# Twin width and branching in a martensite plate

**Problem.** A model plate of twinned martensite fills $0<x<L$. It meets austenite on the habit plane $x=0$ and has a free face at $x=L$. Find the twin width and the energy (a) for parallel twins and (b) for twins that refine towards the habit plane. State when (b) has the lower energy.

**Model and conventions.** One displacement component $u(x,y)$ is kept.

- In the martensite $u_y=\pm\varepsilon$, where the sign labels the variant, and the elastic energy density is $\tfrac12\mu u_x^2$.
- In the austenite the density is $\tfrac12\mu_A(u_x^2+u_y^2)$.
- A twin wall costs $\gamma$ per unit area projected on the plane normal to $y$.
- All energies $E$ are per unit area of habit plane. The width $w$ is that of one twin, so the period is $2w$.

**Answer.**

$$w_p=\left(\frac{\gamma L}{C\mu_A\varepsilon^2}\right)^{1/2},\qquad E_p=2\,(C\gamma\mu_A\varepsilon^2L)^{1/2},\qquad C=\frac{7\zeta(3)}{2\pi^3}$$

$$w(x)\sim\left(\frac{\gamma}{\mu\varepsilon^2}\right)^{1/3}x^{2/3},\qquad E_b\sim\gamma^{2/3}(\mu\varepsilon^2)^{1/3}L^{1/3}$$

Here $C$ = 0.136. Branching wins for large $L$ or large $\mu_A$.

## Route 1: Fourier series and an explicit branching tree

**Parallel twins.** The walls are parallel to $x$, so $u_x=0$ in the martensite, and the walls cost $\gamma L/w$. On the habit plane $u$ is a triangular wave, $u=\varepsilon(w/2-y)$ for $0<y<w$, continued evenly about $y=0$. Its cosine coefficients are

$$a_n=\frac{4\varepsilon w}{\pi^2n^2}\quad(n\ \text{odd}),\qquad a_n=0\quad(n\ \text{even}).$$

Equilibrium in the austenite means $\nabla^2u=0$. Each mode therefore continues as $a_n\cos(k_ny)\,e^{k_nx}$ for $x<0$, with $k_n=n\pi/w$, and its energy is $\tfrac14\mu_Ak_na_n^2$. Since $\sum_{n\,\text{odd}}n^{-3}=\tfrac78\zeta(3)$,

$$E=\frac{\gamma L}{w}+\frac{4\mu_A\varepsilon^2w}{\pi^3}\cdot\frac{7\zeta(3)}{8}=\frac{\gamma L}{w}+C\mu_A\varepsilon^2w .$$

Setting $dE/dw=0$ gives $w_p$ and $E_p$.

**One branching cell.** Let the twin width halve from $w$ to $w/2$ over a length $\ell$, and let $s$ run from the coarse end towards the habit plane. In $0<y<w$ place two walls at

$$a=\frac w2-\frac{ws}{4\ell},\qquad b=a+\frac w2 ,$$

and take

$$u=\varepsilon y\ (y<a),\qquad u=\varepsilon(2a-y)\ (a<y<b),\qquad u=\varepsilon(y-w)\ (y>b).$$

This $u$ is continuous and vanishes at $y=0$ and $y=w$. Continue it antisymmetrically about these lines. At $s=0$ it is one tent of base $w$. At $s=\ell$ it is two tents of base $w/2$ and opposite sign, which is the coarse end of the next, half-sized cells.

The only non-zero $u_x$ lies between the walls, where $|u_x|=2\varepsilon|da/ds|=\varepsilon w/(2\ell)$ over a width $w/2$. Dividing the cell energy by $w$ gives

$$E_{\rm cell}=\frac{\mu\varepsilon^2w^2}{16\,\ell}+\frac{2\gamma\ell}{w}.$$

**The tree.** Generation $i=0,1,2,\dots$ has $w_i=2^{-i}w_0$ and length $\ell_i$, with $\sum\ell_i=L$. The displacement tends to zero at the habit plane, so the austenite is unstrained and $\mu_A$ drops out. Minimising the total energy over the $\ell_i$ at fixed $w_0$ and $L$, with multiplier $\lambda$, gives

$$\frac{2\gamma}{w_i}-\frac{\mu\varepsilon^2w_i^2}{16\,\ell_i^2}=\lambda .$$

As $i\to\infty$ the term $2\gamma/w_i$ diverges while $\lambda$ stays fixed. Near the habit plane, therefore,

$$\ell_i\to\left(\frac{\mu\varepsilon^2w_i^3}{32\gamma}\right)^{1/2}.$$

Choose $w_0$ so that $\lambda=0$. This relation then holds in every generation, and $\ell_{i+1}/\ell_i=2^{-3/2}$. With $q=1-2^{-3/2}$, the coarse end of generation $i$ lies at $x_i=\ell_i/q$, so

$$w_i=\left(\frac{32q^2\gamma}{\mu\varepsilon^2}\right)^{1/3}x_i^{2/3}.$$

The elastic and wall terms are equal in each cell. Using $\ell_i/w_i\propto2^{-i/2}$ and $\ell_0=qL$,

$$E_b=\sum_i\frac{4\gamma\ell_i}{w_i}=\frac{4\gamma qL}{w_0\,(1-2^{-1/2})}=c_1\,\gamma^{2/3}(\mu\varepsilon^2)^{1/3}L^{1/3},\qquad c_1=(2+\sqrt2)(2q)^{1/3}.$$

Here $c_1$ = 3.72. As the tree is an admissible pattern, the minimum energy cannot exceed this value.

## Route 2: complex field and a bound without a chosen pattern

**Parallel twins.** Let $z=y+is$ with $s=-x>0$ in the austenite. For harmonic $u$ the function $G=u_y-iu_s$ is analytic. The choice

$$G=-\frac{2i\varepsilon}{\pi}\ln\left[-i\tan\frac{\pi z}{2w}\right]$$

vanishes as $s\to\infty$ and has real part $-\varepsilon$ on $0<y<w$ and $+\varepsilon$ on $-w<y<0$, as the twins require. On $0<y<w$ its imaginary part gives $u_s=(2\varepsilon/\pi)\ln\tan(\pi y/2w)$. By Green's theorem the austenite energy is $-\tfrac12\mu_A\langle uu_s\rangle$, where $\langle\cdot\rangle$ is the average over $y$. With $t=y/w$ this is

$$\mu_A\varepsilon^2w\left[-\frac1\pi\int_0^1\left(\tfrac12-t\right)\ln\tan\frac{\pi t}{2}\,dt\right].$$

The bracket evaluates to 0.136, which is $C$. The inequality of arithmetic and geometric means gives

$$\frac{\gamma L}{w}+C\mu_A\varepsilon^2w\ \ge\ 2\,(C\gamma\mu_A\varepsilon^2L)^{1/2},$$

with equality when the two terms are equal, which is $w=w_p$.

**Refining twins: scaling of the minimum.** Let the austenite be rigid, so $u(0,y)=0$. Put $x=LX$, $y=\Lambda Y$ and $u=\varepsilon\Lambda U$ with $\Lambda^3=\gamma L^2/(\mu\varepsilon^2)$. Then $\mu\varepsilon^2\Lambda^2/L=\gamma L/\Lambda$, so the elastic and wall energies carry the same prefactor:

$$E=\gamma^{2/3}(\mu\varepsilon^2)^{1/3}L^{1/3}\,e[U].$$

The functional $e$ contains no parameters. The energy law follows once the least value of $e$ is finite and positive.

**Positivity.** Take $u$ periodic in $y$ over a long period, with $N(x)$ walls per unit length. Between neighbouring walls a distance $d$ apart, $u$ has slope $\pm\varepsilon$, so $\int u^2dy\ge\varepsilon^2d^3/12$. Convexity of $d^3$ then gives $\langle u^2\rangle\ge\varepsilon^2/(12N^2)$. Define the effective width

$$W=\frac{\sqrt{12\langle u^2\rangle}}{\varepsilon},\qquad\text{so that}\quad N\ge\frac1W .$$

The Cauchy–Schwarz inequality gives $\left(d\sqrt{\langle u^2\rangle}/dx\right)^2\le\langle u_x^2\rangle$. Hence

$$E\ \ge\ \int_0^L\left[KW'^2+\frac{\gamma}{W}\right]dx,\qquad K=\frac{\mu\varepsilon^2}{24},\quad W(0)=0 .$$

The integrand is convex in $(W,W')$ for $W>0$, so the stationary profile is the minimiser. The free end requires $W'(L)=0$. With $m=W(L)$ the first integral is $KW'^2=\gamma/W-\gamma/m$, which a cycloid solves:

$$W=\frac m2(1-\cos\varphi),\qquad x=\frac m2\left(\frac{Km}{\gamma}\right)^{1/2}(\varphi-\sin\varphi),\qquad 0\le\varphi\le\pi .$$

The condition $x(\pi)=L$ gives $m=(2L/\pi)^{2/3}(\gamma/K)^{1/3}$. Inserting the profile,

$$E\ \ge\ \frac{3\pi}2(K\gamma m)^{1/2}=c_2\,\gamma^{2/3}(\mu\varepsilon^2)^{1/3}L^{1/3},\qquad c_2=\left(\frac{9\pi^2}{32}\right)^{1/3}.$$

Here $c_2$ = 1.41, which is positive.

**Width.** Taking the bounds as equalities defines a reduced model in which $W$ is the local twin width. Expanding the cycloid for small $\varphi$ gives, near the habit plane,

$$W\to\left(\frac{9\gamma}{4K}\right)^{1/3}x^{2/3}\propto\left(\frac{\gamma}{\mu\varepsilon^2}\right)^{1/3}x^{2/3}.$$

## Which pattern wins

The tree of Route 1 has lower energy than the best parallel twins when $E_b<E_p$, that is when

$$L>L^*=\left(\frac{c_1}{2\sqrt C}\right)^6\frac{\gamma\mu^2}{\mu_A^3\varepsilon^2},\qquad \frac{E_b}{E_p}=\left(\frac{L^*}{L}\right)^{1/6}.$$

A thicker plate satisfies this condition, and so does a stiffer austenite, since $L^*\propto\mu_A^{-3}$.

**Worked values.** Take $L$ = 10000 nm and the assumed model parameters $\gamma$ = 0.02 J/m², $\mu$ = 20 GPa, $\mu_A$ = 30 GPa and $\varepsilon$ = 0.1.

| Quantity | Parallel twins | Branching tree |
|---|---|---|
| Twin width at the free face (nm) | 70.1 | 511 |
| Energy (J/m²) | 5.71 | 3.45 |

The crossover length is $L^*$ = 491 nm and $E_b/E_p$ = 0.605. In this model plate the branched pattern has the lower energy.

The energy $E$ per unit area of habit plane is plotted against the plate thickness $L$ for the best parallel twins and for the branching tree, with $\gamma$ = 0.02 J/m², $\mu$ = 20 GPa, $\mu_A$ = 30 GPa and $\varepsilon$ = 0.1 held fixed. The parallel twins follow the steeper line, $E_p\propto L^{1/2}$ against $E_b\propto L^{1/3}$, and the two cross at $L^*$ = 491 nm. Parallel twins have the lower energy to the left of the crossing and the tree to the right, where its advantage grows with thickness.

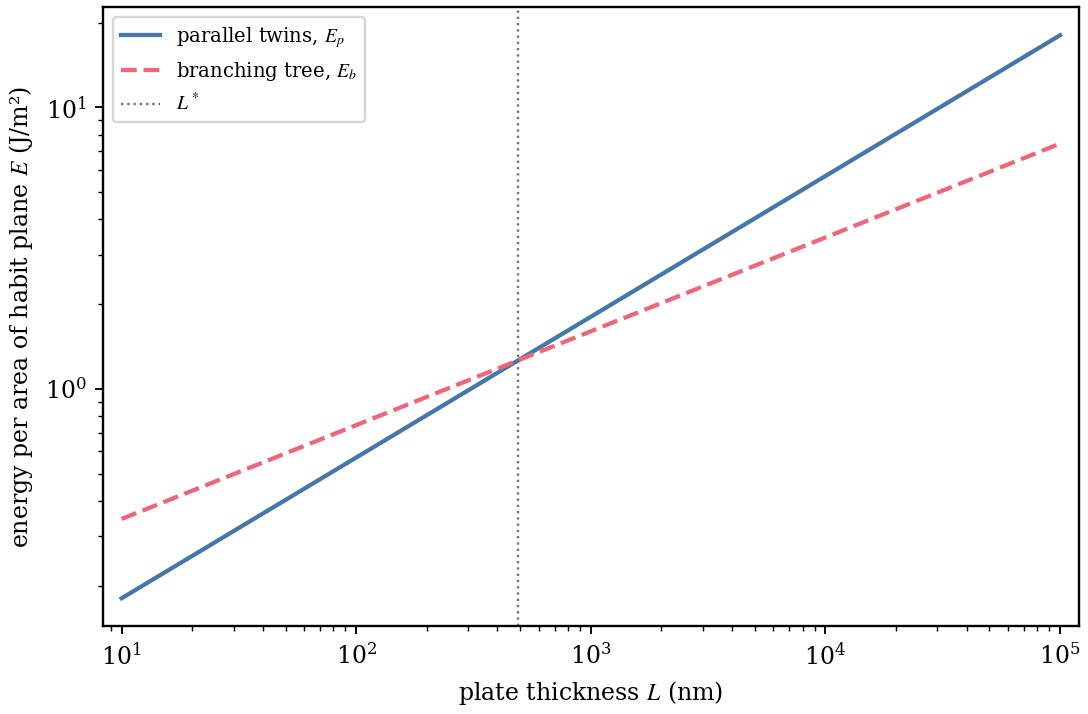

## What each route assumes

**Both routes** assume the scalar model above, strains of exactly $\pm\varepsilon$ in the martensite, a wall energy counted by projected area, and a continuum at every width. For part (a) both assume equal, parallel twins.

**Route 1** assumes for part (b) a particular pattern: straight wall segments and a halving of the width in each generation, continued to zero width. It places no condition on $\mu_A$. It gives an energy that is attained, hence an upper bound on the minimum.

**Route 2** assumes for part (b) a rigid austenite and periodicity in $y$, but no arrangement of the walls. Its energy law needs the existence of one pattern of finite energy. Its width law belongs to the reduced model. Its energy bound holds for every admissible pattern.

For rigid austenite the two routes together place the minimum of $E/[\gamma^{2/3}(\mu\varepsilon^2)^{1/3}L^{1/3}]$ between $c_2$ and $c_1$.